\section*{Force constants from virial derivatives: limits and scaling of the bond-charge model}

\subsection*{Dimensional analysis gives the virial relations}

Take a diatomic molecule with clamped nuclei a distance $R$ apart, nonrelativistic electrons of mass $m$, and Coulomb forces of strength $\kappa=e^2/4\pi\varepsilon_0$. Let $E(R)=T+V$ be the energy of a nondegenerate bound electronic state. Here $T$ is the mean electronic kinetic energy and $V$ the mean Coulomb energy, nuclear repulsion included. Primes denote $d/dR$.

The constants $\hbar$, $m$ and $\kappa$ form one length, $a_0=\hbar^2/m\kappa$, and one energy, $E_h=m\kappa^2/\hbar^2$. For fixed nuclear charge numbers there is therefore a dimensionless function $f$ with
\begin{equation}
E=\frac{m\kappa^2}{\hbar^2}\,f\!\left(\frac{m\kappa R}{\hbar^2}\right).
\end{equation}

\begin{quote}
\textbf{Predict.} The kinetic operator is proportional to $1/m$ and the potential to $\kappa$. Which derivatives of $E$ isolate $T$ and $V$?
\end{quote}

The Hellmann--Feynman theorem gives
\begin{equation}\label{eq:virial}
T=-m\frac{\partial E}{\partial m}=-E-RE',\qquad
V=\kappa\frac{\partial E}{\partial\kappa}=2E+RE'.
\end{equation}
Hence $T'=-2E'-RE''$, $V'=3E'+RE''$ and $T''=-3E''-RE'''$. At a minimum $R_e$, where $E'=0$ and the force constant is $k=E''>0$,
\begin{equation}\label{eq:slopes}
T'=-R_ek,\qquad V'=R_ek,\qquad
\frac{R_eE'''}{E''}=\frac{R_eT''}{T'}-3.
\end{equation}
To first order, compression raises $T$ and lowers $V$ by equal amounts, and either slope determines $k$.

\subsection*{One premise fixes the curve}

The model premise, adopted for all $R>0$, is $T=T_0+W_2/R^2$ with constants $T_0$ and $W_2>0$.

\begin{quote}
\textbf{Predict.} Can the form of $V(R)$ still be chosen freely?
\end{quote}

It cannot. Equation~\eqref{eq:virial} reads $T=-(RE)'$, which integrates to
\begin{equation}
E=W_0+\frac{W_1}{R}+\frac{W_2}{R^2},\qquad V=2W_0+\frac{W_1}{R},
\end{equation}
with $W_0=-T_0$ and an integration constant $W_1$. A minimum requires $W_1<0$ and lies at $R_e=-2W_2/W_1$. Since $RT''/T'=-3$, equation~\eqref{eq:slopes} gives
\begin{equation}\label{eq:k}
k=-\frac{W_1}{R_e^3}=\frac{2W_2}{R_e^4},\qquad
\frac{R_eE'''}{E''}=-6.
\end{equation}

\subsection*{Scaling with the bond charge}

This section uses atomic units, $\hbar=m=\kappa=1$. The Parr--Borkman model assigns $W_1/R$ to three point charges: $+q/2$ at each nucleus and $-q$ at the midpoint. It assigns $W_2/R^2$ to $q$ electrons in the lowest level of a one-dimensional box of length $\nu R$. We treat $q$ as continuous, with $0<q\le2$. Then
\begin{equation}
\frac{W_1}{R}=\frac{q^2}{4R}-2\,\frac{q^2/2}{R/2}=-\frac{7q^2}{4R},\qquad
W_2=\frac{\pi^2q}{2\nu^2}.
\end{equation}
Comparison with equation~\eqref{eq:k} yields
\begin{equation}\label{eq:q}
q^2=\frac{4kR_e^3}{7},\qquad \nu^2=\frac{\pi^2q}{kR_e^4}.
\end{equation}

\begin{quote}
\textbf{Predict.} At fixed $\nu$, does doubling $q$ multiply $k$ by four?
\end{quote}

The factor is 32, because the bond also shortens:
\begin{equation}
R_e=\frac{4\pi^2}{7\nu^2q},\qquad
k=\left(\frac74\right)^4\frac{\nu^6q^5}{\pi^6}.
\end{equation}
These are pure power laws, with no crossover in $q$ or $\nu$. Decreasing either parameter lengthens and softens the bond. At fixed $\nu$, $k\propto R_e^{-5}$; at fixed $q$, $k\propto R_e^{-3}$.

\subsection*{Small and large separations}

Put $\rho=R/R_e$ and $D=kR_e^2/2$. The curve becomes
\begin{equation}
E-W_0=D\left(\frac1{\rho^2}-\frac2\rho\right),
\end{equation}
so $D$ is the depth of the model well below its asymptote $W_0$.

\begin{quote}
\textbf{Predict.} Which term dominates at each end, and how wide is the harmonic region?
\end{quote}

For $\rho\ll1$ the kinetic term $D/\rho^2$ leads, with correction factor $1-2\rho$. For $\rho\gg1$ the Coulomb term $-2D/\rho$ leads, with correction factor $1-1/(2\rho)$. Their magnitudes cross at $\rho=1/2$. With $x=\rho-1$ and $|x|<1$,
\begin{equation}
E-E(R_e)=\frac{Dx^2}{(1+x)^2}=Dx^2\left(1-2x+3x^2-\cdots\right).
\end{equation}
The cubic term matches the quadratic one in magnitude at $|x|=1/2$, so the harmonic regime is $|x|\ll1/2$. The curvature, proportional to $6/\rho^4-4/\rho^3$, changes sign at $\rho=3/2$.

\subsection*{The quantum parameter}

Let nuclei of reduced mass $\mu$ move on this single curve (the Born--Oppenheimer approximation), in a $\Sigma$ state without electronic spin. Spectroscopic constants are defined as energies: $\omega_e=\hbar\sqrt{k/\mu}$ and $B_e=\hbar^2/2\mu R_e^2$.

\begin{quote}
\textbf{Predict.} How many independent pure numbers can be formed from $\hbar$, $\mu$, $k$ and $R_e$?
\end{quote}

Four quantities with three independent dimensions leave one:
\begin{equation}
\gamma=\frac{R_e^2\sqrt{\mu k}}{\hbar}=\frac{\omega_e}{2B_e},\qquad D=B_e\gamma^2.
\end{equation}
The harmonic ground state has $\langle x^2\rangle=1/(2\gamma)$, so large $\gamma$ confines it to the harmonic regime.

For vibrational and rotational quantum numbers $v$ and $J$, the radial equation for the level $\mathcal E_{vJ}$ is
\begin{equation}
-\frac{d^2u}{d\rho^2}+\left[\frac{\gamma^2+J(J+1)}{\rho^2}-\frac{2\gamma^2}{\rho}\right]u
=\frac{\mathcal E_{vJ}-W_0}{B_e}\,u.
\end{equation}
Define $s=v+\frac12$, $j=J+\frac12$ and $\lambda=\sqrt{\gamma^2+j^2}$. This is a Coulomb problem with effective angular momentum $\lambda-\frac12$. Its bound solutions are $u=\rho^{\lambda+1/2}e^{-b\rho}L_v^{(2\lambda)}(2b\rho)$, where $L$ is an associated Laguerre polynomial and $b=\gamma^2/(s+\lambda)$. The eigenvalue is $-b^2$, so
\begin{equation}\label{eq:levels}
W_0-\mathcal E_{vJ}=\frac{D\gamma^2}{(s+\lambda)^2}.
\end{equation}

\subsection*{Large $\gamma$: the vibrating rotor}

\begin{quote}
\textbf{Predict.} In units of $B_e$, vibration enters at order $\gamma$ and rotation at order one. At what order do they couple?
\end{quote}

For $s,j\ll\gamma$, write $(s+\lambda)/\gamma=1+\delta$ with $\delta=s/\gamma+j^2/2\gamma^2-j^4/8\gamma^4+\cdots$. Expanding $(1+\delta)^{-2}$ gives
\begin{equation}\label{eq:series}
\frac{\mathcal E_{vJ}-E(R_e)}{B_e}
=2\gamma s+j^2-3s^2+\frac{4s^3-3sj^2}{\gamma}
+\frac{6s^2j^2-j^4-5s^4}{\gamma^2}+O(\gamma^{-3}).
\end{equation}
The coupling first appears at order $1/\gamma$. Use $j^2=J(J+1)+\frac14$, and define $\omega_ex_e$, $\alpha_e$ and $D_J$ as the coefficients of $-s^2$, $-sJ(J+1)$ and $-J^2(J+1)^2$. To leading order,
\begin{equation}\label{eq:constants}
\omega_ex_e=3B_e,\qquad
\alpha_e=\frac{3B_e}{\gamma}=\frac{6B_e^2}{\omega_e},\qquad
D_J=\frac{B_e}{\gamma^2}.
\end{equation}

Define the rotational constant $B_v$ as the derivative of $\mathcal E_{vJ}$ with respect to $J(J+1)$ at $J=0$. Equation~\eqref{eq:levels} gives $B_v=B_e\gamma^4/[\lambda_0(s+\lambda_0)^3]$, with $\lambda_0=\sqrt{\gamma^2+1/4}$. Taking differences between $s=\frac12$ and $s=\frac32$ in equation~\eqref{eq:series} gives the first corrections:
\begin{equation}\label{eq:corrections}
\mathcal E_{10}-\mathcal E_{00}=\omega_e\left(1-\frac3\gamma+\cdots\right),\qquad
B_0-B_1=\alpha_e\left(1-\frac4\gamma+\cdots\right).
\end{equation}

\subsection*{Small $\gamma$, large $J$ and large $v$}

\begin{quote}
\textbf{Predict.} What spectrum remains when the centrifugal term outweighs $W_2/R^2$?
\end{quote}

For $\gamma\ll j$, $\lambda=j+\gamma^2/2j+\cdots$. With $n=v+J+1$ and $D\gamma^2=\mu W_1^2/2\hbar^2$,
\begin{equation}
W_0-\mathcal E_{vJ}=\frac{\mu W_1^2}{2\hbar^2n^2}\left(1-\frac{\gamma^2}{nj}+\cdots\right).
\end{equation}
The spectrum is hydrogen-like, whether this regime is reached by lowering $\gamma$ or by raising $J$. The crossover is $j=\gamma$, where the two contributions to $\lambda^2$ are equal.

For $s\gg\lambda$, the binding energy is $(D\gamma^2/s^2)(1-2\lambda/s+\cdots)$. For $s\ll\lambda$, which requires $\lambda\gg1$, it is $(D\gamma^2/\lambda^2)(1-2s/\lambda+\cdots)$. For $\lambda\gg1$ the vibrational ladder thus passes from nearly even spacing to levels accumulating at $W_0$, with its crossover at $s=\lambda$.

\subsection*{Numbers for a model of H$_2$}

Take $k$ = 575 N/m and atoms of mass 1.008 amu, so that $\mu$ is half this mass. The bond length is an assumed model parameter, $R_e$ = 0.75 \AA, and results that depend on it are the model's.

The virial slopes are $V'=-T'$ = 26.9 eV/\AA. In atomic units, $k$ = 0.369 and $R_e$ = 1.42, giving $W_1$ = −1.05 and $W_2$ = 0.745. Equation~\eqref{eq:q} yields $q$ = 0.775, within the premise $q\le2$, and $\nu$ = 2.27. The well depth is $D$ = 10.1 eV. The kinetic and Coulomb terms cross at 0.375 \AA, and the inflection lies at 1.12 \AA.

The quantum parameter is $\gamma$ = 37.0, and the harmonic zero-point amplitude is $\sqrt{\langle x^2\rangle}$ = 0.116. Dividing energies by $hc$ gives $B_e$ = 59.5 cm$^{-1}$. Equation~\eqref{eq:constants} then gives $\omega_ex_e$ = 178 cm$^{-1}$, $\alpha_e$ = 4.82 cm$^{-1}$ and $D_J$ = 0.0434 cm$^{-1}$. The table compares equation~\eqref{eq:corrections} with the closed forms, in cm$^{-1}$.

\begin{center}
\begin{tabular}{lccc}
Quantity & Leading term & With first correction & Closed form\\
\hline
$\mathcal E_{10}-\mathcal E_{00}$ & 4400 & 4044 & 4062\\
$B_0-B_1$ & 4.82 & 4.30 & 4.33
\end{tabular}
\end{center}

In both rows the first correction removes more than nine tenths of the gap to the closed form.

The rotational crossover lies at $J\approx$ 37, and the vibrational one for $J=0$ at $v\approx$ 37. Bringing the lowest level to the crossover $\gamma=1/2$ would require a reduced mass of 0.168 electron masses, so any pair of nuclei on this curve lies on the large-$\gamma$ side.

A broad bend around $s=\lambda$ = 37.0 takes the binding energy from a plateau near the well depth, $D$ = 10.1 eV, to the hydrogen-like fall $D\gamma^2/s^2$. The figure shows equation~\eqref{eq:levels} on logarithmic axes for $J=0$ and $\gamma$ = 37.0, with $s$ treated as continuous. The two limiting forms meet at $s=\lambda$, where the closed form is only a quarter of either.

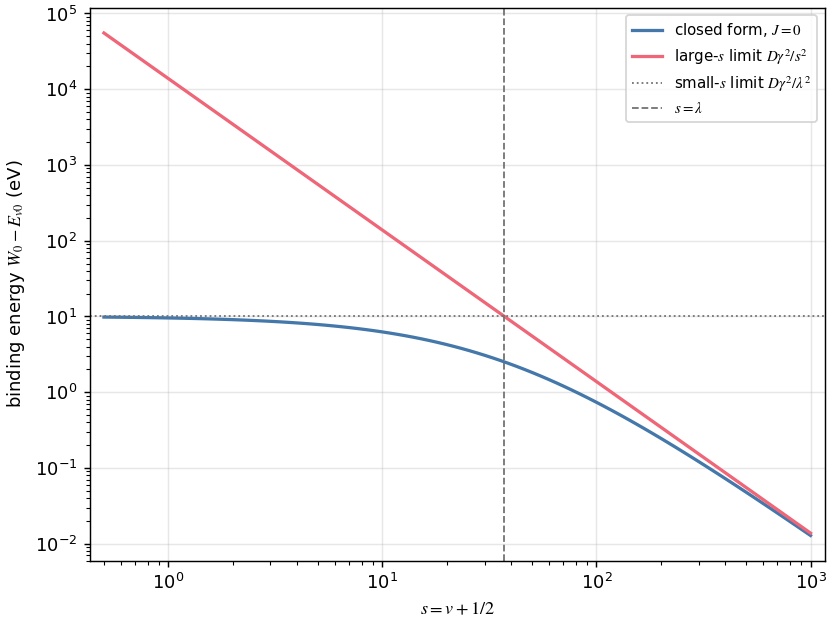

\begin{quote}
\textbf{Predict.} Which responds more strongly to the assumed length, $q$ or $\alpha_e$?
\end{quote}

At fixed $k$ and $\mu$, $q\propto R_e^{3/2}$, whereas
\begin{equation}
\alpha_e=\frac{3\hbar^3}{2\mu^{3/2}k^{1/2}R_e^4}.
\end{equation}
A small fractional increase $\eta$ in $R_e$ therefore raises $q$ by the fraction $3\eta/2$ and lowers $\alpha_e$ by the larger fraction $4\eta$.